# Why is Lanczos convergence governed by the square root of the gap?

## Question

I am computing the lowest eigenvalue $E_0$ of a Hamiltonian by the Lanczos method, and I would like to know how many Lanczos vectors are enough. The Kaniel–Paige–Saad bound says that the estimate $\theta_0$ from $m$ vectors obeys

$$0\le\theta_0-E_0\le(E_{\max}-E_0)\,\frac{\tan^2\varphi}{T_{m-1}(1+2g)^2},\qquad g=\frac{E_1-E_0}{E_{\max}-E_1},$$

where $T_{m-1}$ is a Chebyshev polynomial.

1. How does this follow from the variational principle? What is the angle $\varphi$, and where does the Chebyshev polynomial come from, given that the algorithm contains none?
2. In what sense does the error fall as $e^{-4m\sqrt g}$, against $e^{-2mg}$ for power iteration?
3. How does the bound compare with the actual error in a case that can be checked, say a spin-1/2 Heisenberg ring of 16 sites?

## Answer

The Lanczos method is linear variation over the trial states $p(H)v$, where $v$ is the start vector and $p$ runs over the polynomials of degree at most $m-1$. Any one such polynomial therefore gives an upper bound on the error. A Chebyshev polynomial gives the bound you quote, and a pure power gives the bound for power iteration.

### Premises and notation

1. $H$ is Hermitian and acts on a finite-dimensional space. This may be the whole Hilbert space or a subspace that $H$ maps into itself, such as a symmetry sector. All eigenvalues refer to this space.
2. The distinct eigenvalues are $E_0<E_1<\dots<E_{\max}$, and there are at least three of them. They may be degenerate, and $P_j$ is the projector onto the eigenspace of $E_j$.
3. The start vector $v$ is normalised, and $P_0v\neq0$.
4. The arithmetic is free of rounding.

The weight of level $j$ in the start vector is $w_j=\langle v|P_j|v\rangle\ge0$, and the weights sum to 1. The angle $\varphi$ is the angle between $v$ and the lowest eigenspace:

$$\cos^2\varphi=w_0,\qquad \sin^2\varphi=\sum_{j\ge1}w_j,\qquad 0\le\varphi<\frac{\pi}{2}.$$

I write $W=E_{\max}-E_0$ for the width of the spectrum and $n=m-1$ for the highest polynomial degree. The definition of $g$ then gives

$$W=(1+g)(E_{\max}-E_1),\qquad \frac{E_1-E_0}{W}=\frac{g}{1+g}. \tag{1}$$

### Step 1. Lanczos is linear variation in a Krylov space

The unnormalised Lanczos vectors are defined by $u_0=v$ and

$$u_{k+1}=(H-a_k)u_k-\frac{s_k}{s_{k-1}}\,u_{k-1},\qquad s_k=\langle u_k|u_k\rangle,\quad a_k=\frac{\langle u_k|H|u_k\rangle}{s_k}, \tag{2}$$

with the last term of the recursion absent for $k=0$. By induction, $u_k$ is a polynomial in $H$ of degree $k$ and leading coefficient 1, applied to $v$. The first $m$ vectors therefore span the Krylov space

$$\mathcal K_m=\operatorname{span}\{v,Hv,\dots,H^{m-1}v\}=\{p(H)v:\ \deg p\le n\}.$$

They are also orthogonal. Suppose that $u_0,\dots,u_k$ are nonzero and mutually orthogonal. For $l<k$, equation (2) expresses $Hu_l$ as $u_{l+1}$ plus a combination of $u_l$ and $u_{l-1}$. Since $H$ is Hermitian,

$$\langle u_l|H|u_k\rangle=\langle Hu_l|u_k\rangle=s_k\,\delta_{l+1,k}\qquad(l<k).$$

Now take the scalar product of (2) with $u_l$. For $l<k-1$ every term vanishes. For $l=k-1$ the result is $s_k-(s_k/s_{k-1})s_{k-1}=0$. For $l=k$ it vanishes by the definition of $a_k$. This completes the induction.

In the basis $u_0,\dots,u_{m-1}$ the overlap matrix $\mathsf S$ is thus diagonal and the Hamiltonian matrix $\mathsf K$ is tridiagonal, with elements

$$\mathsf S_{kk}=s_k,\qquad \mathsf K_{kk}=a_ks_k,\qquad \mathsf K_{k,k+1}=\mathsf K_{k+1,k}=s_{k+1}.$$

The Lanczos estimate $\theta_0$ is the lowest root of the secular problem

$$\mathsf K\,c=\theta\,\mathsf S\,c. \tag{3}$$

By the Rayleigh–Ritz theorem, which applies because $\mathsf K$ is Hermitian and $\mathsf S$ is positive definite, this root is the minimum of $\langle\psi|H|\psi\rangle/\langle\psi|\psi\rangle$ over the nonzero $\psi$ in $\mathcal K_m$.

If some $u_k$ is zero, the recursion stops and $H$ maps $\mathcal K_k$ into itself. That space then contains every polynomial in $H$ applied to $v$, including

$$P_0v=\prod_{j\ge1}\frac{H-E_j}{E_0-E_j}\;v .$$

By premise 3 this is a nonzero eigenvector with eigenvalue $E_0$. Hence $\theta_0=E_0$, and the bound holds for every $m\ge k$.

### Step 2. The error is a minimum over polynomials

Take $\psi=p(H)v=\sum_jp(E_j)P_jv$, assumed nonzero. The coefficients of $p$ can be taken real, because $\mathsf K$ and $\mathsf S$ are real. The vectors $P_jv$ are mutually orthogonal and have squared norms $w_j$, so the energy of $\psi$ lies above $E_0$ by

$$\varepsilon[p]=\frac{\langle\psi|H-E_0|\psi\rangle}{\langle\psi|\psi\rangle}
=\frac{\sum_{j\ge1}w_j\,(E_j-E_0)\,p(E_j)^2}{w_0\,p(E_0)^2+\sum_{j\ge1}w_j\,p(E_j)^2}. \tag{4}$$

Step 1 now reads

$$\theta_0-E_0=\min_{\deg p\le n}\varepsilon[p]. \tag{5}$$

No term in (4) is negative, so $\theta_0-E_0\ge0$. This is the left half of the bound. Raising $m$ enlarges the set of admitted polynomials, so $\theta_0$ cannot increase with $m$.

### Step 3. Remove the unknown levels and weights

For a polynomial with $p(E_0)\ne0$, define

$$M[p]=\max_{E_1\le E\le E_{\max}}\left|\frac{p(E)}{p(E_0)}\right| .$$

Three estimates, none of which can lower the quotient, simplify (4):

- In the denominator, drop the sum over excited levels.
- In the numerator, replace each $E_j-E_0$ by $W$.
- In the numerator, replace each $p(E_j)^2$ by $M[p]^2p(E_0)^2$. This is allowed because every excited level lies in $[E_1,E_{\max}]$.

The factor $p(E_0)^2$ cancels, and the remaining weights combine to $\sum_{j\ge1}w_j/w_0=\tan^2\varphi$. Therefore

$$\varepsilon[p]\le W\tan^2\varphi\;M[p]^2. \tag{6}$$

The start vector now enters through $\varphi$, and the polynomial through $M[p]$. The remaining task is to find the polynomial that is smallest on the interval of excited levels, relative to its value at $E_0$.

### Step 4. The Chebyshev polynomial solves this problem

Map the interval onto $[-1,1]$ by

$$x(E)=\frac{E_{\max}+E_1-2E}{E_{\max}-E_1}.$$

Then $x(E_1)=1$ and $x(E_{\max})=-1$, while the lowest level goes to a point outside the interval:

$$z=x(E_0)=1+\frac{2(E_1-E_0)}{E_{\max}-E_1}=1+2g .$$

The map is linear, so $p(E)=q(x(E))$ with a polynomial $q$ of the same degree.

The Chebyshev polynomials are defined by $T_0=1$, $T_1=x$ and $T_{k+1}=2xT_k-T_{k-1}$, so $T_n$ has degree $n$. The identity $\cos(k+1)t+\cos(k-1)t=2\cos t\cos kt$ and its counterpart for $\cosh$ give, by induction,

$$T_n(\cos t)=\cos nt,\qquad T_n(\cosh t)=\cosh nt. \tag{7}$$

The first formula shows that the maximum of $|T_n|$ on $[-1,1]$ is 1. The second shows that $T_n(z)\ge1$. The choice $p(E)=T_n(x(E))$ thus has

$$M[p]=\frac{1}{T_n(1+2g)}. \tag{8}$$

No polynomial of degree at most $n$ has a smaller $M$. For $n=0$ all have $M=1$. For $n\ge1$, suppose that $q(z)=1$ and $|q|<1/T_n(z)$ throughout $[-1,1]$, and form the difference

$$d(x)=\frac{T_n(x)}{T_n(z)}-q(x).$$

At the $n+1$ points $\xi_k=\cos(k\pi/n)$, $k=0,\dots,n$, equation (7) gives $T_n(\xi_k)=(-1)^k$. The first term of $d$ is larger in magnitude than the second at these points, so $d$ alternates in sign and has $n$ zeros between them. It has a further zero at $z$. A polynomial of degree at most $n$ with $n+1$ zeros vanishes identically, which contradicts $d(\xi_k)\ne0$.

Inserting (8) into (6) and using (5) gives the Kaniel–Paige–Saad bound, valid under premises 1–4 for every $m\ge1$:

$$\boxed{\;0\le\theta_0-E_0\le B_m=\frac{(E_{\max}-E_0)\tan^2\varphi}{T_{m-1}(1+2g)^2}\;} \tag{9}$$

The algorithm does not have to construct the Chebyshev polynomial or know $E_1$ and $E_{\max}$. It minimises over a space that contains the Chebyshev trial state, so its energy is at least as low as the energy of that state.

A level with $w_j=0$ drops out of (4). The nonzero vectors $P_jv$ span a subspace of the kind allowed by premise 1. If at least three levels carry weight, $E_1$ and $E_{\max}$ may therefore be taken as the lowest and highest excited levels that do.

### Step 5. Where the square root comes from

Write $1+2g=\cosh\kappa$ with $\kappa>0$. Since $\cosh\kappa=1+2\sinh^2(\kappa/2)$,

$$\kappa=2\operatorname{arsinh}\sqrt g .$$

This is the origin of the square root: $\cosh\kappa$ departs from 1 quadratically, so a point at distance $2g$ from the interval has $\kappa$ of order $\sqrt g$ when $g$ is small.

By (7), $T_n(1+2g)=\cosh n\kappa=\tfrac12e^{n\kappa}(1+e^{-2n\kappa})$. Hence

$$B_m=\frac{4W\tan^2\varphi\;e^{-2n\kappa}}{(1+e^{-2n\kappa})^2}\le4W\tan^2\varphi\;\exp\!\left[-4(m-1)\operatorname{arsinh}\sqrt g\,\right]. \tag{10}$$

The ratio of the two sides of this inequality tends to 1 as $m$ grows. The decay exponent of the bound per added vector is then

$$2\kappa=4\operatorname{arsinh}\sqrt g=4\sqrt g\left(1-\frac g6+\dots\right).$$

So $e^{-4m\sqrt g}$ describes the decay of the upper bound for $m\sqrt g\gg1$, with the exponent taken to leading order in $g\ll1$. The error itself can fall faster. If $D$ levels carry weight, a polynomial of degree $D-1$ can vanish at all the excited ones, and (5) gives zero error at $m=D$.

### Step 6. The exponent cannot be improved with these data

For each $m\ge2$ and $\varphi>0$ there is a problem with the same $E_0$, $E_1$, $E_{\max}$ and $\varphi$ whose error is bounded from below in a similar way. Place $m$ excited levels at the energies where $x(E)=\xi_k$. Lagrange interpolation through these points gives, for any $q$ of degree at most $n$,

$$q(z)=\sum_{k=0}^{n}\ell_k\,q(\xi_k),\qquad \ell_k=\prod_{l\ne k}\frac{z-\xi_l}{\xi_k-\xi_l}.$$

The $\xi_k$ decrease with $k$ and lie below $z$, so the product for $\ell_k$ has $k$ negative factors and the sign $(-1)^k$. Setting $q=T_n$ shows that $\sum_k|\ell_k|=T_n(z)$. We may therefore give the level at $\xi_k$ the weight $\sin^2\varphi\,|\ell_k|/T_n(z)$.

Let $A$ be the sum over excited levels in the denominator of (4). The Cauchy–Schwarz inequality gives

$$q(z)^2\le\Big(\sum_k|\ell_k|\Big)\Big(\sum_k|\ell_k|\,q(\xi_k)^2\Big)=\frac{T_n(z)^2}{\sin^2\varphi}\,A .$$

The numerator of (4) is at least $(E_1-E_0)A$. The denominator is $q(z)^2\cos^2\varphi+A$, which is at most $A\,[1+T_n(z)^2/\tan^2\varphi]$. This holds for every admitted polynomial, so

$$\theta_0-E_0\ge\frac{(E_1-E_0)\tan^2\varphi}{T_{m-1}(1+2g)^2+\tan^2\varphi}. \tag{11}$$

Once $T_{m-1}(1+2g)\ge\tan\varphi$, equation (1) shows that the right side is at least $B_m\,g/[2(1+g)]$. This fraction of $B_m$ does not depend on $m$. A bound that uses just $E_0$, $E_1$, $E_{\max}$ and $\varphi$, and holds in every dimension, therefore cannot have a larger decay exponent than (10).

### Step 7. Power iteration

Power iteration with a fixed shift $\sigma$ takes $(\sigma-H)^{m-1}v$ as its $m$-th vector, and I take the expectation value of $H$ in that vector as its energy estimate. Its error $\varepsilon_{\rm pow}$ is (4) with $p(E)=(\sigma-E)^n$. By (5), the Lanczos error at the same $m$ cannot exceed it.

**Shift at the top of the spectrum.** For $\sigma=E_{\max}$ we have $p(E_j)/p(E_0)=\rho_j^{\,n}$ with $\rho_j=(E_{\max}-E_j)/W$. The maximum of $|p|$ on the interval is at $E_1$, and $\rho_1=1/(1+g)$ by (1). Equation (6) becomes

$$\varepsilon_{\rm pow}\le C_m=\frac{W\tan^2\varphi}{(1+g)^{2(m-1)}}. \tag{12}$$

The exponent per vector is $2\ln(1+g)$, or $2g$ to leading order, which gives the form $e^{-2mg}$. To see that this is also the actual rate, divide the numerator and denominator of (4) by $p(E_0)^2$. As $n\to\infty$ the denominator tends to $w_0$, and $(\rho_j/\rho_1)^{2n}\to0$ for $j\ge2$. Thus

$$\lim_{m\to\infty}(1+g)^{2(m-1)}\,\varepsilon_{\rm pow}=(E_1-E_0)\,\frac{w_1}{w_0},$$

which is nonzero whenever $w_1>0$.

**Centred shift.** Since $M[(\sigma-E)^n]=M[\sigma-E]^n$, the shift that minimises (6) follows from Step 4 at degree 1. The optimal polynomial is $x(E)$, which corresponds to $\sigma=(E_1+E_{\max})/2$, and

$$\varepsilon_{\rm pow}\le\frac{W\tan^2\varphi}{(1+2g)^{2(m-1)}}. \tag{13}$$

The leading exponent is now $4g$. The factor 2 in $e^{-2mg}$ thus belongs to the choice $\sigma=E_{\max}$, and the best fixed shift still leaves the exponent of the bound linear in $g$.

**Number of vectors.** To guarantee an error of at most $\delta$, put $\Lambda=W\tan^2\varphi/\delta$ and assume $\Lambda>1$. Solving (9), (12) and (13) for $m$ gives, in that order,

$$m\ge1+\frac{\operatorname{arcosh}\sqrt\Lambda}{2\operatorname{arsinh}\sqrt g},\qquad
m\ge1+\frac{\ln\Lambda}{2\ln(1+g)},\qquad
m\ge1+\frac{\ln\Lambda}{2\ln(1+2g)}. \tag{14}$$

At fixed $\Lambda$ and small $g$, the first count grows as $g^{-1/2}$ and the other two as $g^{-1}$.

### Numerical illustration: the 16-site Heisenberg ring

Take the antiferromagnetic model with dimensionless spin-1/2 operators,

$$H=J\sum_{i=1}^{16}\mathbf S_i\cdot\mathbf S_{i+1}=\frac J2\sum_{i=1}^{16}\Pi_{i,i+1}-4J,\qquad J>0,\quad \mathbf S_{17}=\mathbf S_1,$$

where $\Pi_{i,i+1}$ exchanges two neighbouring spins. Exchange conserves the total $S^z$, so premise 1 lets us work in one sector. I choose $S^z=6$, the sector with two down spins, which has 120 configurations. Here $E_0$ means the lowest level of this sector.

Let $r=1,\dots,15$ be the separation of the down spins, with $r$ and $16-r$ describing the same pair. The diagonal element of $H$ is $3J$ for adjacent down spins and $2J$ otherwise. Each move of a down spin to a neighbouring up site has the matrix element $J/2$.

**Highest level.** Each exchange operator has eigenvalues $\pm1$, so no level exceeds $4J$. The equal superposition of all configurations is unchanged by every exchange and reaches this value. Hence $E_{\max}=4J$.

**Lowest level.** For amplitudes $f(r)=f(16-r)$ that depend on the separation alone, the eigenvalue equation is

$$J\,[\,2f(r)+f(r-1)+f(r+1)\,]=Ef(r),$$

where the conventions $f(0)=f(1)$ and $f(16)=f(15)$ reproduce the equation for adjacent down spins. Since $\cos(8\pi/15)=-\cos(7\pi/15)$, a solution is

$$f(r)=(-1)^r\cos\frac{\pi(r-8)}{15},\qquad E_0=2J\left(1-\cos\frac{\pi}{15}\right).$$

Multiplying each configuration by $(-1)^r$ makes these amplitudes positive and all nonzero off-diagonal elements of $H$ negative. The moves connect all configurations, so by the Perron–Frobenius theorem this is the lowest level and it is nondegenerate. The squared norm of the state is $8\sum_{r=1}^{15}f(r)^2=60$.

**Start vector.** Let $v$ be the single configuration with down spins on sites 1 and 8. It has $r=7$, so $\cos^2\varphi=\cos^2(\pi/15)/60$ and $\tan^2\varphi$ = 61.7.

The formula above gives $E_0/J$ = 0.04370, and numerical diagonalisation of the sector gives $E_1/J$ = 0.1928. Hence $W/J$ = 3.956 and $g$ = 0.0392. The decay exponents per vector are 0.787 for the Lanczos bound (10), 0.0768 for the power bound (12), and 0.151 for the centred shift (13).

The table lists the Lanczos error from (2) and (3), the error of power iteration with $\sigma=E_{\max}$ from the same start vector, and their bounds, all in units of $J$.

| $m$ | Lanczos error $\theta_0-E_0$ | Bound $B_m$ | Power error $\varepsilon_{\rm pow}$ | Bound $C_m$ |
|---|---|---|---|---|
| 4 | 0.26 | 77 | 0.55 | 190 |
| 8 | 0.050 | 3.9 | 0.22 | 140 |
| 12 | 0.0024 | 0.17 | 0.13 | 100 |
| 16 | 3.8 × 10⁻⁵ | 0.0073 | 0.088 | 77 |
| 20 | 2.3 × 10⁻⁶ | 3.2 × 10⁻⁴ | 0.063 | 57 |
| 24 | 3.7 × 10⁻⁸ | 1.4 × 10⁻⁵ | 0.047 | 42 |

In every row each error is positive and below its bound, and the Lanczos error is below the power error. At $m=24$ the power error is 1.3 × 10⁶ times the Lanczos error.

How closely do the errors follow their bounds as $m$ grows? The plot shows the tabulated errors as points and the bounds $B_m$ and $C_m$ as curves on a logarithmic scale, for the ring with $g$ = 0.0392 and $\tan^2\varphi$ = 61.7. Both bounds lie far above the errors, $B_m$ by a factor between 71 and 370 at these points, but each has roughly the slope of its error, steep for Lanczos and shallow for power iteration.

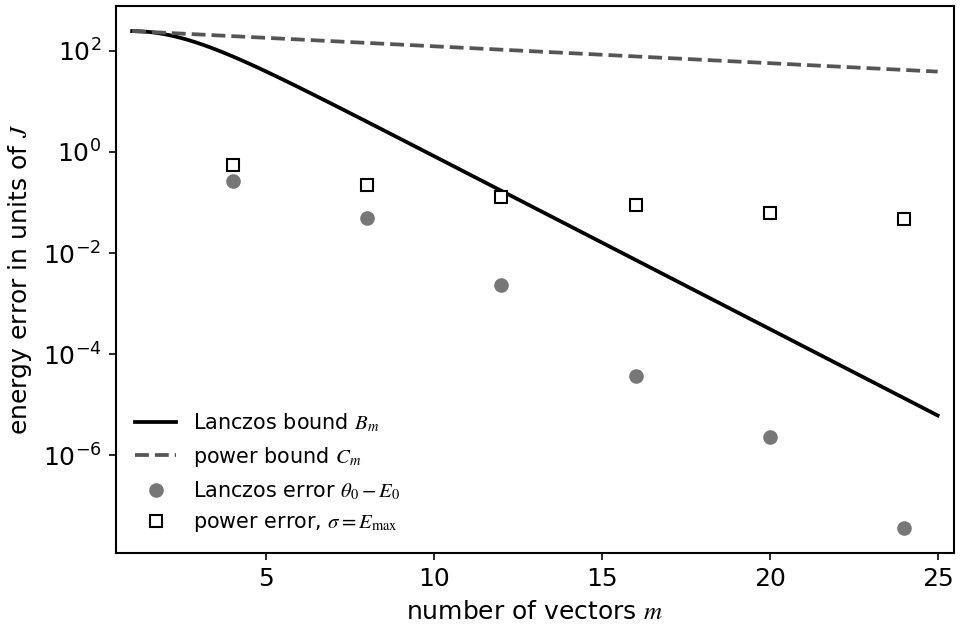

For a tolerance $\delta/J$ = 1 × 10⁻⁸, the counts (14) guarantee success with 34 Lanczos vectors, against 313 vectors for power iteration with $\sigma=E_{\max}$ and 160 with the centred shift.